# Wick's theorem when occupied and virtual orbitals overlap

## The theorem

Let $p^\dagger$ create an electron in spin orbital $\phi_p$, with anticommutators $[p,q^\dagger]_+=S_{pq}=\langle\phi_p|\phi_q\rangle$ and $[p,q]_+=0$. The Fermi vacuum $|0\rangle$ is the normalised determinant of the occupied orbitals $i,j,k$; virtual orbitals are $a,b$. Assume orthonormality, $S_{pq}=\delta_{pq}$.

Then $i^\dagger$ and $a$ annihilate $|0\rangle$. Normal ordering moves such operators to the right, with the permutation's sign. A contraction is a pair $xy$ minus its normal product, and equals $\langle xy\rangle=\langle0|xy|0\rangle$. The nonzero contractions are $\langle i^\dagger j\rangle=\delta_{ij}$ and $\langle ab^\dagger\rangle=\delta_{ab}$.

Wick's theorem states that an operator string equals its normal product plus all contracted normal products. In products of normal-ordered strings, contractions join different strings. A vacuum expectation value is the sum of full contractions, each with sign $(-1)^m$, where $m$ counts crossings of the lines joining paired operators. For singly excited determinants $|\Phi_i^a\rangle=a^\dagger i|0\rangle$,

$$\langle\Phi_i^a|\Phi_j^b\rangle=\langle0|i^\dagger a\,b^\dagger j|0\rangle=\delta_{ij}\delta_{ab}.$$

## Where orthogonality enters

Keep the occupied and virtual sets each orthonormal, but allow $S_{ak}\ne0$. Anticommuting $a$ through the creators in $|0\rangle$ gives

$$a|0\rangle=\sum_kS_{ak}\,k|0\rangle.$$

The premise $a|0\rangle=0$, on which normal ordering rested, is lost.

## The correction

Split off the occupied part:

$$a=\tilde a+\sum_kS_{ak}\,k.$$

Since $\tilde a$ anticommutes with every $k^\dagger$, it annihilates $|0\rangle$. Define normal ordering by moving $\tilde a$ and $i^\dagger$ to the right. All anticommutators remain numbers, so Wick's theorem holds by linearity, with $\langle i^\dagger j\rangle=\delta_{ij}$ and

$$\langle i^\dagger a\rangle=S_{ai},\qquad\langle b^\dagger j\rangle=S_{jb},$$

$$\langle ab^\dagger\rangle=[\tilde a,\tilde b^\dagger]_+=\delta_{ab}-\sum_kS_{ak}S_{kb}.$$

The strings $i^\dagger a$ and $b^\dagger j$ are no longer normal-ordered, so contractions within them count. Of the three pairings, the crossed one, $-\langle i^\dagger b^\dagger\rangle\langle aj\rangle$, vanishes because each pair changes the electron number. The two uncrossed ones give

$$\boxed{\langle\Phi_i^a|\Phi_j^b\rangle=\delta_{ij}\delta_{ab}+S_{ai}S_{jb}-\delta_{ij}\sum_kS_{ak}S_{kb}.}$$

The first correction is quadratic in the occupied–virtual overlaps. No pairings remain, so there are no higher orders.

## Size in a model of LiH

Model the molecule as Li⁺H⁻ with normalised Slater functions proportional to $r^{n-1}e^{-\zeta r}$, where $n$ is the principal quantum number and $r$ the distance from the nucleus in bohrs. Assume a bond length of 3 bohr and exponents $\zeta$ of 2.7 for Li 1s, 0.65 for Li 2s and 0.7 for H 1s. Label these functions 1, 2 and H. Integration gives $S_{12}$ = 0.166, $S_{1\mathrm H}$ = 0.128 and $S_{2\mathrm H}$ = 0.642.

The doubly occupied orbitals are the core $c$, taken as Li 1s, and $h$, taken as H 1s orthogonalised to $c$. The virtual orbital $v$ is Li 2s orthogonalised to $c$. After normalisation, one occupied–virtual overlap remains for each spin:

$$s=\langle h|v\rangle=\frac{S_{2\mathrm H}-S_{1\mathrm H}S_{12}}{\sqrt{(1-S_{1\mathrm H}^2)(1-S_{12}^2)}}.$$

The model gives $s$ = 0.634 and these overlaps:

| Bra excitation | Ket excitation | Orthonormal rule | Corrected |
|---|---|---|---|
| $h\uparrow$ to $v\uparrow$ | same | 1 | 1 |
| $c\uparrow$ to $v\uparrow$ | same | 1 | $1-s^2$ = 0.598 |
| $h\uparrow$ to $v\uparrow$ | $h\downarrow$ to $v\downarrow$ | 0 | $s^2$ = 0.402 |

The singlet (+) and triplet (−) combinations $(\Phi_{h\uparrow}^{v\uparrow}\pm\Phi_{h\downarrow}^{v\downarrow})/\sqrt2$ therefore have squared norms $1\pm s^2$, or 1.40 and 0.598, instead of 1.

Compared with the orthonormal rule's value of 1, the singlet's squared norm lies higher and the triplet's lower by the same amount $s^2$, plotted here against bond length with the exponents fixed at 2.7 (Li 1s), 0.65 (Li 2s) and 0.7 (H 1s). The correction is large at the assumed 3 bohr, and both curves approach 1 only as the atoms separate and the occupied–virtual overlap dies away.

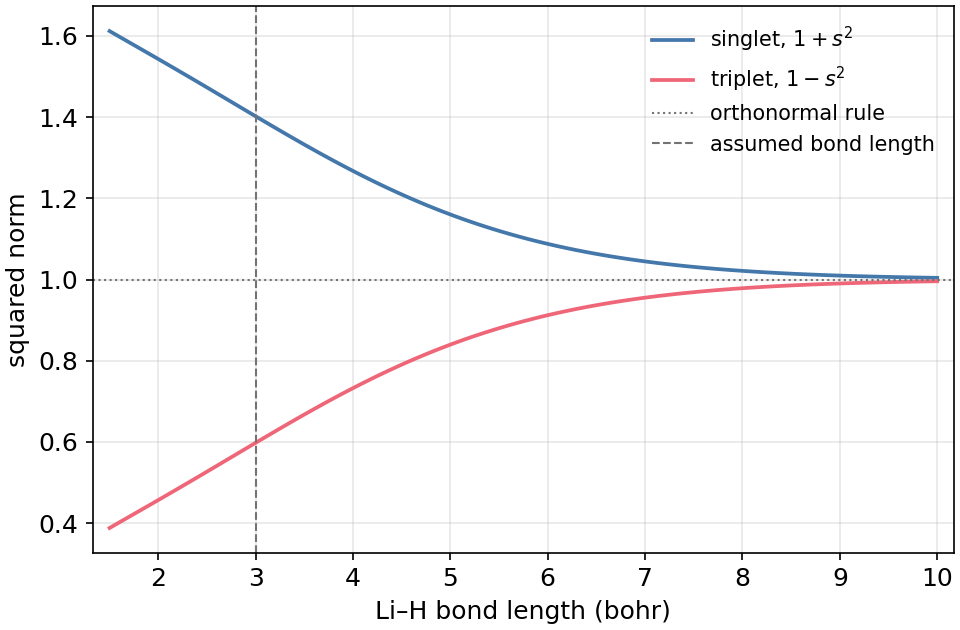

## Size in a model donor pair

For two donors in a single-valley semiconductor, let $h$ (doubly occupied) and $v$ be identical hydrogenic 1s envelopes, one on each donor, $\rho$ effective Bohr radii apart. Their overlap is $s=e^{-\rho}(1+\rho+\rho^2/3)$. At an assumed $\rho$ = 3, the spin-up and spin-down excitations overlap by $s^2$ = 0.121 instead of 0.